\section*{Ultracold loss rates from quantum defect theory}

\subsection*{Premises}

Two molecules approach under their long-range attraction and may be lost, for example by reaction, once they are close. Quantum defect theory solves the long-range motion and represents the short-range region by a boundary condition. The loss rate coefficient $K$ is defined by $\dot n=-Kn^2$ for identical molecules of density $n$, and by $\dot n_A=-Kn_An_B$ for two species. We derive it from four premises.

\begin{enumerate}
\item The relative motion, with reduced mass $\mu$ and energy $E=\hbar^2k^2/2\mu$, takes place in one isotropic potential. Beyond a distance $r_0$ this is the van der Waals potential $-C_6/r^6$. Its range $R=(2\mu C_6/\hbar^2)^{1/4}$ satisfies $R\gg r_0$.
\item The region $r<r_0$ reflects an incoming wave with an amplitude and a phase that are independent of energy and angular momentum. What is not reflected is lost permanently.
\item The collision is slow, $kR\ll1$. We keep the lowest partial wave that exchange symmetry allows, with angular momentum $l=0$ (s wave) or $l=1$ (p wave).
\item The gas is uniform, dilute and nondegenerate, with a Maxwell distribution at temperature $T$. Identical molecules share one internal state.
\end{enumerate}

With the time dependence $e^{-iEt/\hbar}$ and the radial wave function written as $u(r)/r$, the Schr\"odinger equation for $r>r_0$ is
\begin{equation}
u''+\left[k^2-\frac{l(l+1)}{r^2}+\frac{R^4}{r^6}\right]u=0 .
\label{eq:radial}
\end{equation}

\subsection*{Step 1: the solution at zero energy}

By premise 3 we may drop $k^2$ at distances $r\ll1/k$, which include the range $R$. Substitute $u=\sqrt r\,Z(x)$ with $x=R^2/2r^2$. Since $r\,d/dr=-2x\,d/dx$ and $R^4/r^4=4x^2$, Eq.~\eqref{eq:radial} becomes Bessel's equation,
\begin{equation}
x^2\frac{d^2Z}{dx^2}+x\frac{dZ}{dx}+(x^2-\nu^2)Z=0,\qquad \nu=\frac{2l+1}{4}.
\end{equation}
As $\nu$ is not an integer, $J_\nu$ and $J_{-\nu}$ are independent solutions. Up to normalisation,
\begin{equation}
u=\sqrt r\,\bigl[J_{-\nu}(x)-c_l\,J_\nu(x)\bigr].
\label{eq:zero}
\end{equation}
The constant $c_l$ is to be fixed at short range.

\subsection*{Step 2: the absorbing boundary condition}

For $r_0<r\ll R$ the variable $x$ is large, and the Bessel functions take their asymptotic forms
\begin{equation}
J_\nu\simeq\sqrt{\frac{2}{\pi x}}\cos\theta,\qquad
J_{-\nu}\simeq\sqrt{\frac{2}{\pi x}}\cos(\theta+\nu\pi),\qquad
\theta=x-\frac{\nu\pi}{2}-\frac{\pi}{4}.
\label{eq:asym}
\end{equation}
Because $\sqrt{r/x}\propto r^{3/2}$, the solution there is a sum of two running waves,
\begin{equation}
u\propto r^{3/2}\left[e^{i(\theta-\phi_l)}+\rho\,e^{-i(\theta-\phi_l)}\right].
\label{eq:waves}
\end{equation}
The real numbers $\rho$ and $\phi_l$ describe the magnitude and the phase of the reflection. Premise 2 makes $\rho$ and $\theta-\phi_l$ the same for both partial waves. At fixed $r$, $\theta$ falls by $\pi/4$ from $l=0$ to $l=1$, so
\begin{equation}
\phi_1=\phi_0-\pi/4 .
\label{eq:phase}
\end{equation}

The radial probability current is $(\hbar/\mu)\,\mathrm{Im}(u^*u')$. With $d\theta/dr=-R^2/r^3$, the right side of Eq.~\eqref{eq:waves} carries the current $-(\hbar R^2/\mu)(1-\rho^2)$. The first wave thus moves inward and the second outward, and the fraction $P=1-\rho^2$ of the incoming current is lost. Introduce the loss parameter $y$, with $0\le y\le1$, through
\begin{equation}
\rho=\frac{1-y}{1+y},\qquad P=1-\rho^2=\frac{4y}{(1+y)^2}.
\label{eq:loss}
\end{equation}
Then $y=0$ is total reflection and $y=1$ is total absorption.

\subsection*{Step 3: matching at short range}

Multiplied by $(1+y)/2$, the bracket in Eq.~\eqref{eq:waves} is $\cos(\theta-\phi_l)+iy\sin(\theta-\phi_l)$. The addition theorems turn this into
\begin{equation}
(\cos\phi_l-iy\sin\phi_l)\cos\theta+(\sin\phi_l+iy\cos\phi_l)\sin\theta .
\end{equation}
By Eq.~\eqref{eq:asym}, the bracket in Eq.~\eqref{eq:zero} is proportional to $(\cos\nu\pi-c_l)\cos\theta-\sin\nu\pi\,\sin\theta$. Both expressions describe the same function, so the ratios of their $\cos\theta$ and $\sin\theta$ coefficients agree. Solving for $c_l$ gives
\begin{equation}
c_l=\cos\nu\pi+w_l\sin\nu\pi,\qquad
w_l=\frac{\cos\phi_l-iy\sin\phi_l}{\sin\phi_l+iy\cos\phi_l}.
\label{eq:c}
\end{equation}
Multiplying numerator and denominator by the conjugate of the denominator isolates the imaginary part:
\begin{equation}
F_l\equiv-\mathrm{Im}\,w_l=\frac{y}{\sin^2\phi_l+y^2\cos^2\phi_l}.
\label{eq:F}
\end{equation}

\subsection*{Step 4: the complex scattering length}

For $r\gg R$ the variable $x$ is small, and $J_{\pm\nu}\simeq(x/2)^{\pm\nu}/\Gamma(1\pm\nu)$ with relative corrections of order $x^2\propto(R/r)^4$. Inserting $x/2=(R/2r)^2$ into Eq.~\eqref{eq:zero} gives
\begin{equation}
u\propto r^{l+1}-\frac{A_l}{r^l},\qquad
A_l=c_l\,\frac{\Gamma(1-\nu)}{\Gamma(1+\nu)}\left(\frac R2\right)^{2l+1}.
\label{eq:A}
\end{equation}

For $l=0$ this reads $u\propto r-A_0$, which defines the scattering length $a=A_0$. Here $\nu=1/4$ and $c_0=(1+w_0)/\sqrt2$, so $a=\bar a(1+w_0)$ with the length
\begin{equation}
\bar a=\frac{\Gamma(3/4)}{2\sqrt2\,\Gamma(5/4)}\,R=\frac{2\pi}{\Gamma(1/4)^2}\,R\approx 0.4780\,R .
\label{eq:abar}
\end{equation}
The second form uses $\Gamma(5/4)=\Gamma(1/4)/4$ and $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$.

Define $s=1+\cot\phi_0$. At $y=0$ we have $w_0=\cot\phi_0$, so $s$ is the scattering length without loss, in units of $\bar a$. With $q=s-1$, Eq.~\eqref{eq:c} gives
\begin{equation}
w_0=\frac{q-iy}{1+iyq}=q+\frac{y(1+q^2)}{i-yq},
\end{equation}
and therefore
\begin{equation}
a=\bar a\left[s+\frac{y\,\bigl(1+(1-s)^2\bigr)}{i+y(1-s)}\right],\qquad
-\mathrm{Im}\,a=\bar aF_0 .
\label{eq:a}
\end{equation}

For $l=1$ we have $\nu=3/4$ and $-\mathrm{Im}\,c_1=F_1/\sqrt2$. Using $\Gamma(7/4)=\tfrac34\Gamma(3/4)$ in Eq.~\eqref{eq:A}, and then Eq.~\eqref{eq:abar}, we find
\begin{equation}
-\mathrm{Im}\,A_1=\frac{\Gamma(1/4)^2}{12\pi}\,R^3F_1=\frac{\Gamma(1/4)^8}{96\pi^4}\,\bar a^3F_1 .
\label{eq:A1}
\end{equation}
Equation~\eqref{eq:phase} implies $\cot\phi_1=s/(2-s)$, so Eq.~\eqref{eq:F} expresses both factors through $s$ and $y$:
\begin{equation}
F_0=\frac{y\,[1+(1-s)^2]}{1+y^2(1-s)^2},\qquad
F_1=\frac{y\,[s^2+(2-s)^2]}{(2-s)^2+y^2s^2}.
\label{eq:Fs}
\end{equation}

\subsection*{Step 5: from the wave function to the rate}

Far outside the potential, Eq.~\eqref{eq:radial} describes free motion. Its solution is $u\propto kr\,[j_l(kr)-\tan\eta_l\;n_l(kr)]$, where $j_l$ and $n_l$ are the spherical Bessel and Neumann functions and $\eta_l$ is the phase shift. For $kr\ll1$ and $l=0$ or $1$ this becomes
\begin{equation}
u\propto\frac{(kr)^{l+1}}{2l+1}+\frac{\tan\eta_l}{(kr)^l}.
\label{eq:free}
\end{equation}
Equations~\eqref{eq:A} and \eqref{eq:free} omit terms of relative order $(R/r)^4$ and $(kr)^2$. For $l\le1$ and $kR\to0$ there is a range of $r\gg R$ in which both are small compared with $(R/r)^{2l+1}$, the relative order of the term that is kept. Comparing coefficients there gives
\begin{equation}
\tan\eta_l=-\tau_l,\qquad \tau_l=\frac{k^{2l+1}A_l}{2l+1}.
\end{equation}
The amplitude of the outgoing wave relative to free motion is $S_l=e^{2i\eta_l}=(1-i\tau_l)/(1+i\tau_l)$. The lost fraction of the current arriving from far away is then
\begin{equation}
1-|S_l|^2=\frac{-4\,\mathrm{Im}\,\tau_l}{|1+i\tau_l|^2}.
\end{equation}
The partial-wave formula for the absorption cross section is $\sigma_l=(\pi/k^2)(2l+1)(1-|S_l|^2)$. Multiplying by the relative speed $\hbar k/\mu$ and by a symmetry factor $g$ gives
\begin{equation}
K_l=\frac{4\pi g\hbar}{\mu}\,k^{2l}\,(-\mathrm{Im}\,A_l)\,D_l,\qquad D_l=\frac{1}{|1+i\tau_l|^2}.
\label{eq:K}
\end{equation}

For two different species $g=1$. For identical molecules the incident wave is $(e^{ikz}\pm e^{-ikz})/\sqrt2$, with the upper sign for bosons. This removes odd $l$ for bosons and even $l$ for fermions, and it doubles the current in the remaining waves. A gas of $N\gg1$ molecules has $N^2/2$ pairs and each event removes two molecules. These two factors cancel, leaving $g=2$.

We now take the threshold limit, adding the premise $|\tau_l|\ll1$, so that $D_l\to1$. The s-wave rate is then independent of energy. The p-wave rate is proportional to $k^2$, whose Maxwell average follows from $\langle E\rangle=\tfrac32k_BT$ as $\langle k^2\rangle=3\mu k_BT/\hbar^2$. Insert Eqs.~\eqref{eq:a} and \eqref{eq:A1} into Eq.~\eqref{eq:K}, with $h=2\pi\hbar$. The s-wave result, and the p-wave result for identical fermions, are
\begin{equation}
K_s=\frac{4\pi g\hbar\bar a}{\mu}\,F_0,\qquad
K_p=\frac{\Gamma(1/4)^8}{2\pi^2}\,\frac{\bar a^3k_BT}{h}\,F_1 .
\label{eq:result}
\end{equation}

\subsection*{Step 6: universal and non-universal rates}

At $y=1$ there is no reflected wave, and Eq.~\eqref{eq:c} gives $w_l=-i$ for every phase. Hence $F_0=F_1=1$, $a=\bar a(1-i)$, and
\begin{equation}
K_s^{\mathrm{univ}}=\frac{4\pi g\hbar\bar a}{\mu},\qquad
K_p^{\mathrm{univ}}\approx 1512.6\,\frac{\bar a^3k_BT}{h}.
\label{eq:univ}
\end{equation}
These rates are called universal because they are independent of $s$: the interaction enters through $C_6$ and through no short-range parameter.

For $0<y<1$ the rates depend on $s$ and are called non-universal. The denominator in Eq.~\eqref{eq:F} lies between $y^2$ and $1$, so $y\le F_l\le1/y$. For the s wave, Eq.~\eqref{eq:Fs} gives
\begin{equation}
F_0-1=\frac{(1-y)\,[\,y(1-s)^2-1\,]}{1+y^2(1-s)^2}.
\label{eq:cross}
\end{equation}
A partly reflecting core therefore causes faster loss than a fully absorbing one when $(1-s)^2>1/y$, and slower loss when $(1-s)^2<1/y$.

\subsection*{Numerical illustration: a model of bosonic NaRb}

Take a gas of identical bosonic NaRb molecules ($g=2$) of mass $M=110$~amu, so that $\mu=M/2$. All molecules are in the vibrational level $v=0$, or all are in $v=1$. The temperature is $T=1.0 \times 10^{-8}$~K and the initial density is $n_0=1.0 \times 10^{10}\ \mathrm{cm^{-3}}$.

For both levels we assume $C_6=1.5 \times 10^{6}\,E_ha_0^6$, where $E_h$ is the Hartree energy and $a_0$ the Bohr radius. For $v=1$ we assume total absorption, $y=1$. For $v=0$ we assume $y=0.25$ and compare two assumed values, $s=1$ and $s=4$. The results belong to this model and are not data on the real molecule.

The lengths are $R=39.2$~nm and $\bar a=18.7$~nm, and Eq.~\eqref{eq:univ} gives $K_s^{\mathrm{univ}}=5.44 \times 10^{-10}\ \mathrm{cm^3/s}$. At the root-mean-square wave number, $kR=0.072$ and the largest $|\tau_0|$ of the three cases is $0.11$. With the thermal wavelength $\lambda=h/\sqrt{2\pi Mk_BT}$, the degeneracy parameter is $n_0\lambda^3=0.046$. These are the quantities that premises 3 and 4 and the threshold limit require to be small.

Integrating $\dot n=-K_sn^2$ gives $n=n_0/(1+K_sn_0t)$, so the density halves in the time $t_{1/2}=1/(K_sn_0)$. The table lists $K_s$ from Eq.~\eqref{eq:result} and this time. Its last column is the factor $D_0$ that the threshold limit replaces by one, evaluated at the root-mean-square wave number.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$v$ & $y$ & $s$ & $P$ & $F_0$ & $K_s$ ($\mathrm{cm^3/s}$) & $t_{1/2}$ (s) & $D_0$\\
\hline
0 & $0.25$ & $1$ & $0.64$ & $0.25$ & $1.36 \times 10^{-10}$ & $0.736$ & $0.98$\\
0 & $0.25$ & $4$ & $0.64$ & $1.60$ & $8.70 \times 10^{-10}$ & $0.115$ & $0.89$\\
1 & $1$ & any & $1.00$ & $1.00$ & $5.44 \times 10^{-10}$ & $0.184$ & $0.93$\\
\hline
\end{tabular}
\end{center}

With the same short-range loss probability, the model's $v=0$ gas decays more slowly than its $v=1$ gas for $s=1$ and faster for $s=4$. By Eq.~\eqref{eq:cross} the two threshold rates coincide at $s=1\pm y^{-1/2}$, that is at $s=3.0$ and $s=-1.0$. A rate equal to $K_s^{\mathrm{univ}}$ therefore does not by itself imply total absorption at short range.

A dip centred on $s=1$, where $F_0=y$, marks every curve with $y<1$ in the plot of the threshold ratio $K_s/K_s^{\mathrm{univ}}=F_0$ against $s$, drawn for $y=0.100$, $0.25$, $0.500$ and $1$. On both sides of the dip these curves rise through the flat universal line of $y=1$ and tend to $1/y$ at large $|s|$, so weaker absorption allows both slower and faster loss. The vertical lines mark the two crossings for $y=0.25$, between which the model's $v=0$ gas decays more slowly than its $v=1$ gas.

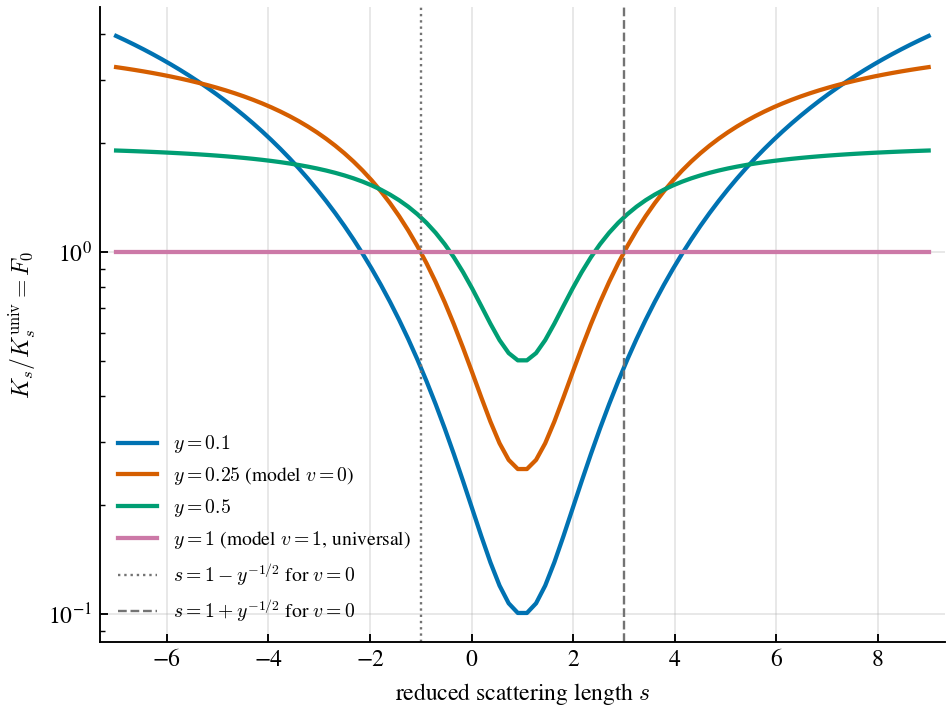

